# Accumulated overdose from photoresist outgassing

An ion beam releases gas from photoresist. The gas neutralises part of the beam, and a Faraday cup does not count the neutral atoms, although they are implanted. A dose controller that integrates the uncorrected cup current therefore stops too late. The derivation below gives the accumulated excess dose in terms of the gas yield, the pumping speed and the sensitivity of the cup current to pressure.

## Premises and conventions

Doses are numbers of implanted atoms per unit area. The dose received so far is $D$, the dose indicated by the cup is $D_{\rm ind}$, and the set dose is $D_s$. The premises are as follows.

1. **Arrival rate.** Boron particles, charged and neutral together, reach the wafer of area $A$ at a constant total rate $R$, averaged over the scan. Neutralisation changes neither their direction nor their probability of being implanted.
2. **Uniform dose.** The scan period is short compared with the implant time and with the gas residence time. All parts of the wafer, covered or bare, have the same dose $D$ at a given moment.
3. **Resist.** A fraction $f$ of the wafer area is covered. Each particle striking resist releases on average
$$Y(D)=Y_0e^{-D/D_0}$$
gas molecules, whether the particle is charged or neutral. Bare silicon releases none.
4. **Gas.** The released gas is ideal, has temperature $T$, and fills a chamber of volume $V$ at uniform partial pressure $P$. Pumps remove it at the constant volumetric speed $S$. The pressure $P$ is counted from zero at the start of the implant.
5. **Cup.** The cup registers charge alone. Its calibration includes any loss in the base vacuum, so it indicates the true dose rate when $P=0$. No pressure correction is applied.
6. **Charge exchange.** Singly charged ions are neutralised with cross-section $\sigma$ on a path of length $\ell$ through the released gas. This path starts after the last deflecting element and has the same length to the cup as to the wafer. Neutral atoms are not ionised again, and no ions become doubly charged.

The rate $R$ refers to the entire wafer. By premise 2, the rate onto resist is $fR$.

## Step 1: cup current and pressure

Let $J(z)$ be the rate at which charged particles pass the position $z$ on the path. In a gas of number density $n$, the fraction neutralised in $dz$ is $n\sigma\,dz$, so
$$\frac{dJ}{dz}=-n\sigma J .$$
Integration over the length $\ell$ gives $J(\ell)=J(0)e^{-n\sigma\ell}$. The ideal-gas law gives $n=P/(k_BT)$. The ratio of the cup current to its value at $P=0$ is therefore
$$\frac{I}{I_0}=e^{-KP},\qquad K=\frac{\sigma\ell}{k_BT}. \tag{1}$$
The coefficient $K$ has the dimension of an inverse pressure.

## Step 2: pressure of the released gas

The chamber contains $PV/(k_BT)$ released molecules. The resist supplies them at the rate $fRY$, and the pumps remove them at the rate $SP/(k_BT)$. Hence
$$\frac{V}{k_BT}\frac{dP}{dt}=fRY-\frac{SP}{k_BT}.$$
Multiplication by $k_BT/S$ gives
$$\tau\frac{dP}{dt}+P=P_0e^{-D/D_0},\qquad \tau=\frac VS,\qquad P_0=\frac{k_BT\,fRY_0}{S}. \tag{2}$$

Quasi-steady pumping means that the term $\tau\,dP/dt$ is dropped. The pressure then follows the gas source:
$$P=P_0e^{-D/D_0}. \tag{3}$$
The error made by this step is derived in Step 5.

## Step 3: dose that the cup misses

The true dose grows at the rate $dD/dt=R/A$. By premise 5 and equation (1), the indicated dose grows at the rate $(R/A)e^{-KP}$. Division of the two rates eliminates time:
$$\frac{dD_{\rm ind}}{dD}=e^{-KP}.$$
Both doses start at zero. The excess $\Delta=D-D_{\rm ind}$ is therefore
$$\Delta(D)=\int_0^D\left(1-e^{-KP(D')}\right)dD'. \tag{4}$$
The integrand is positive for $P>0$. The cup reads low, and the error is an overdose.

Define the dimensionless numbers
$$\kappa=KP_0,\qquad x=\frac{D}{D_0},\qquad s=\frac{D_s}{D_0}.$$
With equation (3) and the variable $y=D'/D_0$, equation (4) becomes
$$\frac{\Delta}{D_0}=\int_0^x\left(1-e^{-\kappa e^{-y}}\right)dy. \tag{5}$$

For $\kappa\ll1$, the expansion $1-e^{-z}=z+O(z^2)$ with $z=\kappa e^{-y}$ gives
$$\frac{\Delta}{D_0}\approx\kappa\int_0^xe^{-y}\,dy=\kappa\left(1-e^{-x}\right).$$
In the original quantities this is
$$\boxed{\;\Delta\approx\frac{K\,k_BT\,fRY_0D_0}{S}\left(1-e^{-D/D_0}\right)\;} \tag{6}$$

The factor $f$ appears because $R$ counts arrivals on the entire wafer. If the arrival rate is instead counted on the resist alone, that rate replaces the product $fR$.

The integral (5) can also be evaluated without expansion. The substitution $u=\kappa e^{-y}$, with $dy=-du/u$, gives
$$\frac{D_{\rm ind}}{D_0}=\int_0^xe^{-\kappa e^{-y}}dy=\int_{\kappa e^{-x}}^{\kappa}\frac{e^{-u}}{u}\,du
=E_1(\kappa e^{-x})-E_1(\kappa), \tag{7}$$
where $E_1(z)=\int_z^\infty e^{-u}u^{-1}du$.

## Step 4: stopping at the set dose

The controller ends the implant when $D_{\rm ind}=D_s$. The true dose is then $D=D_s+\Delta$, so the dose on the right of equation (6) itself contains the excess. It remains to show that $D_s$ may be inserted there to leading order.

Write the linear estimate as $\Lambda(x)=\kappa D_0(1-e^{-x})$. For $z\ge0$,
$$z-\frac{z^2}{2}\le1-e^{-z}\le z .$$
Insertion of $z=\kappa e^{-y}$ into equation (5) gives
$$\Lambda(x)-\frac{\kappa^2D_0}{4}\left(1-e^{-2x}\right)\le\Delta\le\Lambda(x).$$
Since $1-e^{-2x}=(1-e^{-x})(1+e^{-x})$ and $1+e^{-x}\le2$, the lower bound implies
$$\Delta\ge\Lambda(x)\left(1-\frac{\kappa}{2}\right).$$
At the stop, $x=s+\Delta/D_0\ge s$. The function $\Lambda$ increases with its argument, so for $\kappa<1$
$$\Delta\ge\Lambda(s)\left(1-\frac{\kappa}{2}\right).$$

For the upper bound, use $1-e^{-a}\le a$ with $a=x-s=\Delta/D_0$:
$$\Lambda(x)-\Lambda(s)=\kappa D_0e^{-s}\left(1-e^{-(x-s)}\right)\le\kappa e^{-s}\Delta .$$
Together with $\Delta\le\Lambda(x)$ this gives $\Delta\le\Lambda(s)+\kappa e^{-s}\Delta$. Solving for $\Delta$ and combining both bounds yields
$$1-\frac{\kappa}{2}\le\frac{\Delta}{\Lambda(s)}\le\frac{1}{1-\kappa e^{-s}},\qquad 0<\kappa<1. \tag{8}$$
Both bounds tend to 1 as $\kappa\to0$. To leading order in $\kappa$, the overdose at the stop is therefore
$$\Delta\approx\kappa D_0\left(1-e^{-D_s/D_0}\right). \tag{9}$$

## Step 5: error of quasi-steady pumping

Equation (2) can be solved with the time derivative retained. Since $D=Rt/A$, the gas yield decays with the time constant
$$t_0=\frac{AD_0}{R}.$$
Set $\varepsilon=\tau/t_0$ and $P=P_0\,p(y)$, where $y=t/t_0=D/D_0$ along the implant. Equation (2) becomes
$$\varepsilon\frac{dp}{dy}+p=e^{-y},\qquad p(0)=0.$$
A trial solution $ce^{-y}$ requires $c(1-\varepsilon)=1$. Addition of the homogeneous solution $-ce^{-y/\varepsilon}$ satisfies the initial condition. For $\varepsilon\ne1$,
$$p(y)=\frac{e^{-y}-e^{-y/\varepsilon}}{1-\varepsilon}. \tag{10}$$

To first order in $\kappa$, the excess is $\kappa D_0\int_0^xp\,dy$. Integration of the differential equation from $0$ to $x$ gives
$$\int_0^xp\,dy=1-e^{-x}-\varepsilon p(x). \tag{11}$$
The last term represents gas still in the chamber, which has not yet been pumped away. It is not negative, so at this order the quasi-steady formula overestimates the excess.

For $\varepsilon<1$, equation (10) gives $p(x)\le e^{-x}/(1-\varepsilon)$. The relative size of the correction therefore satisfies
$$\frac{\varepsilon p(x)}{1-e^{-x}}\le\frac{\varepsilon}{(1-\varepsilon)(e^x-1)}\le\frac{\varepsilon}{(1-\varepsilon)x}, \tag{12}$$
where the last inequality uses $e^x-1\ge x$. Because $\varepsilon/x=\tau/t$, the quasi-steady result holds to leading order when the residence time $\tau$ is short compared with both the decay time $t_0$ and the implant time $t$.

## Consequences of the result

**Temperature.** Insertion of $K$ from equation (1) into $\kappa=KP_0$ gives
$$\kappa=\frac{\sigma\ell fRY_0}{S}. \tag{13}$$
The temperature cancels if $\sigma$, $Y_0$ and $S$ are held fixed. A higher temperature raises the pressure for a given number of molecules, but lowers the number density for a given pressure by the same factor.

**Released gas and dose rate.** The number of molecules released up to dose $D$ is
$$N_g=fA\int_0^DY(D')\,dD'=fAY_0D_0\left(1-e^{-D/D_0}\right).$$
Equation (6) can therefore be written
$$\Delta\approx\frac{Kk_BT}{S}\,\frac RA\,N_g .$$
For a given amount of released gas, the overdose is proportional to the dose rate $R/A$. A slower implant gives the pumps more time per unit of dose.

**Low and high dose.** For $D_s\ll D_0$, with the implant still long compared with $\tau$, equation (9) reduces to $\Delta\approx\kappa D_s$, and the relative overdose is approximately $\kappa$. For $D_s\gg D_0$, the absolute overdose saturates at $\kappa D_0$. Between these limits,
$$\frac{\Delta}{D_s}\approx\kappa\,\frac{1-e^{-s}}{s}=\kappa\int_0^1e^{-sv}\,dv .$$
The integrand decreases with $s$ for every $v>0$. In the quasi-steady formula (9), the relative overdose thus falls as the set dose rises, while the absolute overdose grows.

## Numerical illustration: a boron well implant

A B⁺ well implant is made into a wafer of diameter 300 mm, half of which is covered by resist, so $f=$ 0.5. The set dose is 3 × 10¹³ cm⁻². The scan-averaged particle rate on the wafer corresponds to a current of 0.5 mA if every particle carries one elementary charge. The gas temperature is 300 K.

The remaining parameters are assumed and define a model implanter and a model resist:

| Assumed parameter | Value |
|---|---|
| Initial gas yield $Y_0$ | 500 molecules per particle |
| Decay dose $D_0$ | 5 × 10¹³ cm⁻² |
| Neutralisation cross-section $\sigma$ | 3 × 10⁻¹⁶ cm² |
| Path length $\ell$ | 2 m |
| Pumping speed $S$ | 5 m³/s |
| Chamber volume $V$ | 1 m³ |

**Arrival rate and pressure.** Division of the current by the elementary charge gives $R=$ 3.12 × 10¹⁵ s⁻¹. Equation (2) then gives the initial quasi-steady pressure $P_0=$ 6.46 × 10⁻⁴ Pa.

**Cup sensitivity.** Equation (1) gives $K=$ 14.5 Pa⁻¹. The product is $\kappa=KP_0=$ 0.00936, so the initial cup current is low by about 0.936 % in the quasi-steady model.

**Overdose.** The dose ratio is $s=D_s/D_0=$ 0.600. Equation (9) gives
$$\Delta\approx\kappa D_0(1-e^{-s}),$$
which equals 2.11 × 10¹¹ cm⁻², or 0.704 % of the set dose. By premise 2, the bare silicon in the well openings receives this same excess.

**Check of the approximations.** The residence time is $\tau=$ 0.200 s, the decay time is $t_0=$ 11.3 s, and the implant lasts 6.84 s. The full stop condition uses the pressure (10) and the unexpanded exponential:
$$s=\int_0^x e^{-\kappa p(y)}\,dy .$$
Its numerical solution gives an overdose of $D_0(x-s)=$ 2.07 × 10¹¹ cm⁻², or 0.690 % of the set dose. The simple formula exceeds this value by 2.1 %. These figures belong to the model defined by the assumed parameters.

Step 5 is illustrated by the relative overdose $\Delta/D_s$ as a function of the set dose, calculated from equation (9) and from the full stop condition, with a pumping speed of 5 m³/s, a beam current of 0.5 mA and all other parameters as above. Well above the dose received in one residence time $\tau$, marked by the vertical line, the two curves approach each other and fall together as the set dose rises. Below it the quasi-steady formula levels off near $\kappa$, whereas the full result drops towards zero because the gas pressure has not yet built up.

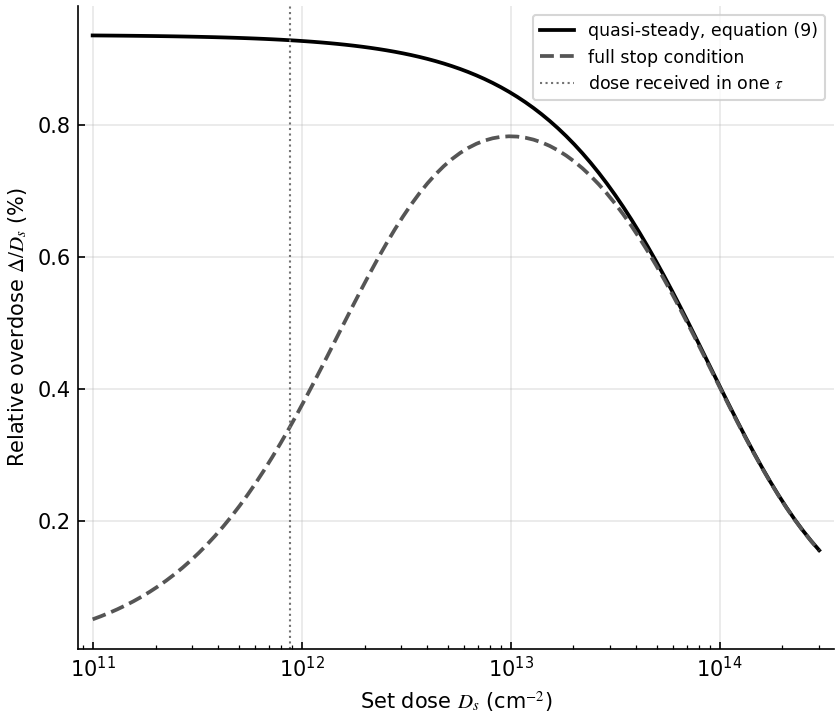

